\section*{Stanley limit of the $N$-vector model and its form in a free film}

\subsection*{Premises}

I take a finite lattice of $V$ sites, each carrying a classical spin $\mathbf S_j\in\mathbb R^N$ with $\mathbf S_j^2=N$. The couplings $J_{jk}$ are measured in units of $k_BT$. They form a real symmetric matrix $\mathsf J$ with zero diagonal that does not depend on $N$. With $d\omega$ the rotation-invariant measure of total weight one on the sphere, I define
\begin{equation}
Z=\int\prod_j d\omega(\mathbf S_j)\,\exp\Big(\frac12\sum_{j,k}J_{jk}\,\mathbf S_j\cdot\mathbf S_k\Big),
\qquad f_N=-\frac{\ln Z}{NV}.
\end{equation}
Thus $f_N$ is the free energy per site and per component in units of $k_BT$, and it vanishes at $\mathsf J=0$. The lattice stays fixed until step 6, and I assume no symmetry until step 5.

\subsection*{1. Local constraint fields}

I write $Z=W(\mathsf J)/W(0)$, where $W$ is the same integral with $d\omega(\mathbf S_j)$ replaced by $d^NS_j\,\delta(\mathbf S_j^2-N)$. For $\lambda=(\lambda_1,\dots,\lambda_V)$ I set
\begin{equation}
A(\lambda)=\operatorname{diag}(\lambda)-\mathsf J ,
\end{equation}
and I call $D$ the set of real $\lambda$ for which $A$ is positive definite. This set is open and convex, and it contains every $\lambda$ with sufficiently large components. For any $\lambda\in D$ I insert at each site
\begin{equation}
\delta(\mathbf S_j^2-N)=\int_{-\infty}^{\infty}\frac{dt_j}{4\pi}\,
\exp\Big[\frac12(\lambda_j+it_j)(N-\mathbf S_j^2)\Big].
\end{equation}
The factor containing $\lambda_j$ equals one on the support of the delta function, so it changes nothing. The $N$ components now separate into identical Gaussian integrals, which converge because $A(\lambda)$ is positive definite:
\begin{equation}\label{eq:W}
W=\frac{(2\pi)^{NV/2}}{(4\pi)^V}\int d^Vt\;e^{N\Phi(\lambda+it)},
\qquad
\Phi(z)=\frac12\sum_j z_j-\frac12\ln\det A(z).
\end{equation}
The logarithm is continued from its real value at $t=0$.

To control the integrand I introduce
\begin{equation}
G=A(\lambda)^{-1},\qquad B=G^{1/2}\operatorname{diag}(t)\,G^{1/2},\qquad P_{jk}=G_{jk}^2 .
\end{equation}
The matrix $B$ is real, symmetric, and nonzero for $t\neq0$. Since $\operatorname{tr}B^2=t^{\mathsf T}Pt$, the matrix $P$ is positive definite. From $\det A(\lambda+it)=\det A(\lambda)\det(1+iB)$ I obtain, in terms of the eigenvalues $b_a$ of $B$,
\begin{equation}\label{eq:bound}
\big|e^{N[\Phi(\lambda+it)-\Phi(\lambda)]}\big|
=\prod_a(1+b_a^2)^{-N/4}\le\big(1+t^{\mathsf T}Pt\big)^{-N/4}.
\end{equation}
For $V<N/2$ the right side is integrable, so the Fourier inversion theorem justifies doing the spin integrals first. The bound also shows that the modulus has its single maximum at $t=0$.

\subsection*{2. The saddle point exists and is unique}

The rules $\partial\ln\det A/\partial\lambda_j=G_{jj}$ and $\partial G_{jj}/\partial\lambda_k=-G_{jk}^2$ give
\begin{equation}
\frac{\partial\Phi}{\partial\lambda_j}=\frac12(1-G_{jj}),
\qquad
\frac{\partial^2\Phi}{\partial\lambda_j\,\partial\lambda_k}=\frac12P_{jk}.
\end{equation}
Hence $\Phi$ is strictly convex on $D$. Because $\operatorname{tr}A=\sum_j\lambda_j$, I can also write $\Phi=\frac12\sum_n(a_n-\ln a_n)$ with the eigenvalues $a_n$ of $A$. Each term $a_n-\ln a_n$ is at least one and diverges as $a_n\to0$ or $a_n\to\infty$. So $\Phi$ diverges at the boundary of $D$ and at infinity, and it has one minimum $\lambda^*$, inside $D$. This point is the unique solution in $D$ of
\begin{equation}\label{eq:saddle}
G_{jj}=1\qquad\text{for all } j .
\end{equation}
I lay the contour through $\lambda^*$, and in steps 3 and 4 I evaluate $A$, $G$ and $P$ there.

\subsection*{3. Expansion in $1/N$}

By \eqref{eq:saddle}, $\operatorname{tr}B=\sum_jt_j$, so the linear term cancels when I expand $\operatorname{tr}\ln(1+iB)$:
\begin{equation}
\Phi(\lambda^*+it)-\Phi(\lambda^*)
=-\frac14t^{\mathsf T}Pt+\frac i6\operatorname{tr}B^3+O(|t|^4).
\end{equation}
I split the integral at $t^{\mathsf T}Pt=N^{-4/5}$. Outside, I separate a fixed integrable power from the bound \eqref{eq:bound}. The remaining factor is at most of order $\exp(-N^{1/5}/4)$, so this part falls faster than any power of $1/N$.

Inside, $N|t|^3$ tends to zero, and I expand the exponential about its Gaussian part, whose width is of order $N^{-1/2}$. The cubic term is odd in $t$ and integrates to zero. Its square and the quartic term contribute at relative order $1/N$. Therefore
\begin{equation}
\int d^Vt\;e^{N\Phi(\lambda^*+it)}
=e^{N\Phi(\lambda^*)}\Big(\frac{4\pi}{N}\Big)^{V/2}(\det P)^{-1/2}\,\big[1+O(N^{-1})\big].
\end{equation}
For $\mathsf J=0$ the saddle has $\lambda_j^*=1$, $\Phi=V/2$ and $P=1$. The prefactors, including the power of $N$, cancel in $W(\mathsf J)/W(0)$, which leaves
\begin{equation}\label{eq:main}
f_N=f_\infty+\frac{f_1}{N}+O(N^{-2}),
\end{equation}
\begin{equation}\label{eq:coeff}
f_\infty=\frac12-\frac{\Phi(\lambda^*)}{V}
=\frac1V\Big[\frac12\ln\det A-\frac12\sum_j(\lambda_j^*-1)\Big],
\qquad
f_1=\frac1V\ln\sqrt{\det P}.
\end{equation}

\subsection*{4. The coefficient of $1/N$}

The positive definite matrix $P$ has unit diagonal. Hadamard's inequality then gives $\det P\le1$, with equality precisely when $G$ is diagonal, that is, when $\mathsf J=0$. Oppenheim's inequality for the entrywise product of positive definite matrices gives $\det P\ge\det G\prod_jG_{jj}=1/\det A$.

The diagonal of $AG=1$ reads $\lambda_j^*=1+\sum_kJ_{jk}G_{jk}$, and $|G_{jk}|\le1$ because $G$ is positive definite with unit diagonal. Thus $\lambda_j^*\le1+\kappa$, where $\kappa=\max_j\sum_k|J_{jk}|$. The inequality of arithmetic and geometric means gives $\det A\le(\operatorname{tr}A/V)^V\le(1+\kappa)^V$. For $\mathsf J\ne0$ I conclude that
\begin{equation}\label{eq:f1}
-\frac12\ln(1+\kappa)\le f_1<0 .
\end{equation}
The $1/N$ term is therefore present, and its coefficient has a bound that does not contain $V$.

I check \eqref{eq:coeff} on two spins joined by a coupling $J$. The cosine $x$ of their angle has weight $(1-x^2)^{(N-3)/2}e^{NJx}$. Laplace's method, applied at the point $x=c$ with $c/(1-c^2)=J$, gives
\begin{equation}
\ln Z=N\Big[Jc+\frac12\ln(1-c^2)\Big]-\frac12\ln(1-c^4)+O(N^{-1}).
\end{equation}
Equation \eqref{eq:saddle} gives $\lambda_j^*=1+Jc=1/(1-c^2)=\det A$ and $G_{12}=c$. Then $\det P=1-c^4$, and \eqref{eq:coeff} reproduces both terms.

\subsection*{5. Translation invariance and the spherical model}

I define the spherical model in its mean form. It has one real variable $s_j$ per site, with weight $\exp(-\frac12s^{\mathsf T}As)$ and a common multiplier $\lambda_j=\mu$ fixed by $\sum_j\langle s_j^2\rangle=\operatorname{tr}G=V$. Its free energy per site is the Gaussian value $\frac12V^{-1}\ln\det A$ minus the multiplier term $\mu/2$, with the zero set at $\mathsf J=0$. The condition $\operatorname{tr}G=V$ makes the convex function $\Phi$ stationary along the line of equal multipliers, so
\begin{equation}\label{eq:ineq}
f_{\rm sph}=\frac12-\frac1V\min_\mu\Phi(\mu,\dots,\mu)\le f_\infty .
\end{equation}
Since the minimum of $\Phi$ is unique, equality holds precisely when $\lambda^*$ is uniform.

A permutation of sites that preserves $\mathsf J$ preserves $\Phi$, and by uniqueness it maps $\lambda^*$ to itself. On a periodic Bravais lattice with translation-invariant couplings, translations carry any site to any other, so $\lambda^*$ is uniform. Plane waves diagonalise $\mathsf J$, with eigenvalues $\hat J(\mathbf q)=\sum_kJ_{jk}e^{i\mathbf q\cdot(\mathbf r_k-\mathbf r_j)}$, where $\mathbf r_j$ is the position of site $j$. I arrive at the Stanley limit:
\begin{equation}
\lim_{N\to\infty}f_N=f_{\rm sph}
=\frac12\Big[1-\mu+\frac1V\sum_{\mathbf q}\ln\big(\mu-\hat J(\mathbf q)\big)\Big],
\qquad
\frac1V\sum_{\mathbf q}\frac1{\mu-\hat J(\mathbf q)}=1,
\end{equation}
with $\mu>\max_{\mathbf q}\hat J(\mathbf q)$. On each finite lattice the correction is of order $1/N$, by \eqref{eq:main}.

\subsection*{6. Infinite lattice}

I now restrict to a hypercubic lattice with nearest-neighbour coupling $J$, periodic with side $M\ge3$ in $d$ directions and of fixed extent in any other. Since $|\mathbf S_j\cdot\mathbf S_k|\le N$, removing one bond changes $\ln Z$ by at most $N|J|$.

Cutting a lattice of side $MM'$ into open blocks of side $M$ removes $d/M$ bonds per site. Opening the periodic lattice of side $M$ into one such block removes the same fraction, and the two cut systems have the same $f_N$. Hence $|f_N(MM')-f_N(M)|\le2d|J|/M$. Exchanging $M$ and $M'$ and adding, I find
\begin{equation}
|f_N(M)-f_N(M')|\le2d|J|\Big(\frac1M+\frac1{M'}\Big).
\end{equation}
The limit $M\to\infty$ thus exists uniformly in $N$. By the Moore--Osgood theorem it commutes with $N\to\infty$, at every value of $J$. This extends the limit $f_\infty$ to the infinite lattice; the remainder estimate in \eqref{eq:main} has a fixed lattice as its premise.

\subsection*{7. Film with free surfaces}

I stack $L$ periodic $M\times M$ square layers with nearest-neighbour coupling $J>0$ and no bonds beyond the two outer layers. The symmetries are now the translations in the plane and the reflection in the midplane. By step 5 the saddle has one multiplier per layer $l$, with $\lambda_l=\lambda_{L+1-l}$.

A Fourier transform in the plane turns $A$ into $h-2J(\cos q_1+\cos q_2)$. Here $h$ is the $L\times L$ tridiagonal matrix with diagonal entries $\lambda_l$ and off-diagonal entries $-J$. I denote its eigenvalues by $\varepsilon_a$ and its normalised eigenvectors by $u_a$; the domain $D$ requires $\varepsilon_a>4J$. Equations \eqref{eq:saddle} and \eqref{eq:coeff} become
\begin{equation}\label{eq:film}
G_l\equiv\sum_au_a(l)^2\,g(\varepsilon_a)=1,
\qquad
f_\infty=\frac1{2L}\Big[\sum_aw(\varepsilon_a)-\sum_l(\lambda_l-1)\Big],
\end{equation}
where $w(\varepsilon)$ is the average of $\ln[\varepsilon-2J(\cos q_1+\cos q_2)]$ over the wave vectors and $g=dw/d\varepsilon$.

For $M\to\infty$ the averages become integrals. Integrating over $q_2$, with $\eta=\varepsilon-2J\cos q_1$, gives
\begin{equation}\label{eq:gw}
\begin{aligned}
w(\varepsilon)&=\frac1\pi\int_0^\pi dq_1\,\ln\frac{\eta+\sqrt{\eta^2-4J^2}}{2},\\
g(\varepsilon)&=\frac1\pi\int_0^\pi\frac{dq_1}{\sqrt{\eta^2-4J^2}}
=\frac{2}{\pi\varepsilon}\,K\Big(\frac{16J^2}{\varepsilon^2}\Big),
\end{aligned}
\end{equation}
where $K(m)=\int_0^{\pi/2}(1-m\sin^2\theta)^{-1/2}d\theta$. Suppose the limiting equations have a solution with all $\varepsilon_a>4J$. The sums then converge uniformly near it, and strict convexity forces the minima at finite $M$ to converge to it.

For $L=3$ there is a surface multiplier $\lambda_s$ and a central one $\lambda_c$. The odd mode has eigenvalue $\lambda_s$ and weight $1/2$ on each surface. The two even modes come from a matrix with diagonal $\lambda_s,\lambda_c$ and off-diagonal $-\sqrt2J$. With $\Delta=(\lambda_c-\lambda_s)/2$ and $r=\sqrt{\Delta^2+2J^2}$, their eigenvalues and their weights on the central layer are
\begin{equation}
\varepsilon_\pm=\frac{\lambda_s+\lambda_c}{2}\pm r,
\qquad
p_\pm=\frac12\Big(1\pm\frac\Delta r\Big).
\end{equation}
The two constraints read
\begin{equation}\label{eq:three}
\begin{aligned}
G_s&=\tfrac12\big[g(\lambda_s)+p_-\,g(\varepsilon_+)+p_+\,g(\varepsilon_-)\big]=1,\\
G_c&=p_+\,g(\varepsilon_+)+p_-\,g(\varepsilon_-)=1 .
\end{aligned}
\end{equation}
A common multiplier $\mu$ would give
\begin{equation}
G_c-G_s=\tfrac14\big[g(\mu+\sqrt2J)+g(\mu-\sqrt2J)\big]-\tfrac12g(\mu)>0,
\end{equation}
because $g$ is an average of strictly convex functions. So no common multiplier satisfies both constraints, and \eqref{eq:ineq} is a strict inequality for this film.

\subsection*{Numerical illustration}

I take a model film with $L=3$, $M\to\infty$ and an assumed coupling $J=0.2$. Solving \eqref{eq:three} with \eqref{eq:gw}, I find
\begin{equation}
\lambda_s=1.2215,\qquad \lambda_c=1.2763.
\end{equation}
The lowest eigenvalue satisfies $\varepsilon_--4J=0.1647>0$, so the solution meets the condition for the limit $M\to\infty$. Equation \eqref{eq:film} gives $f_\infty=-0.056424$.

The spherical model on the same film has $\frac23G_s+\frac13G_c=1$, which gives $\mu=1.2419$ and $f_{\rm sph}=-0.056613$. Its mean square spin is $G_s=0.9792$ on the surfaces and $G_c=1.0417$ in the centre, where the $N$-vector model requires one in each layer. The large-$N$ free energy of the film, with its layer-dependent multiplier, lies above this spherical value by $0.000189\,k_BT$ per site and per component.

The plot below shows $G_c$ and $G_s$ of the spherical model as functions of $J$ for the film with $L=3$ and $M\to\infty$, where I fix $\mu$ at each coupling by $\frac23G_s+\frac13G_c=1$. Both tend to the $N$-vector value of one as $J\to0$. With increasing coupling the centre rises above this value and the surfaces fall below it by half as much, so the common multiplier misses the local constraints by a growing margin.

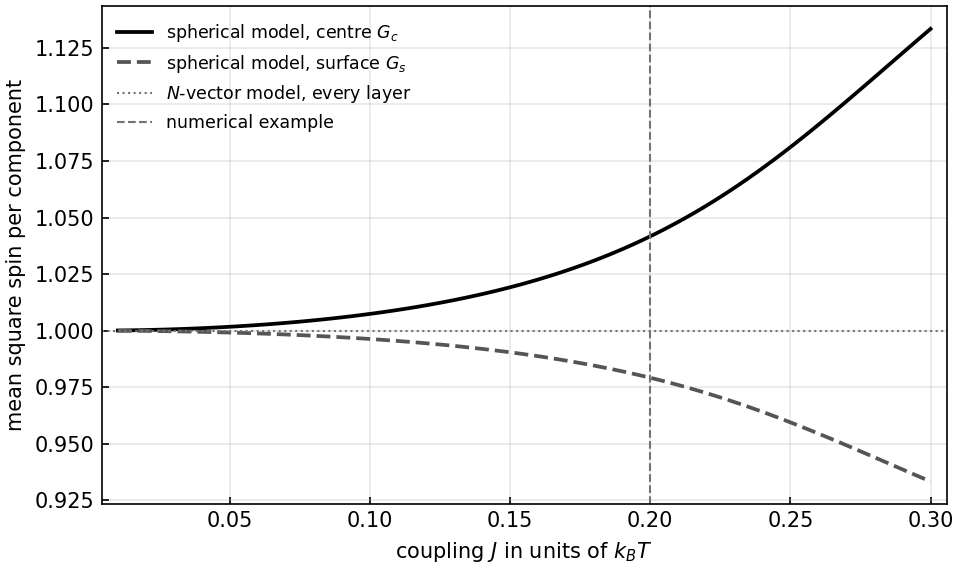

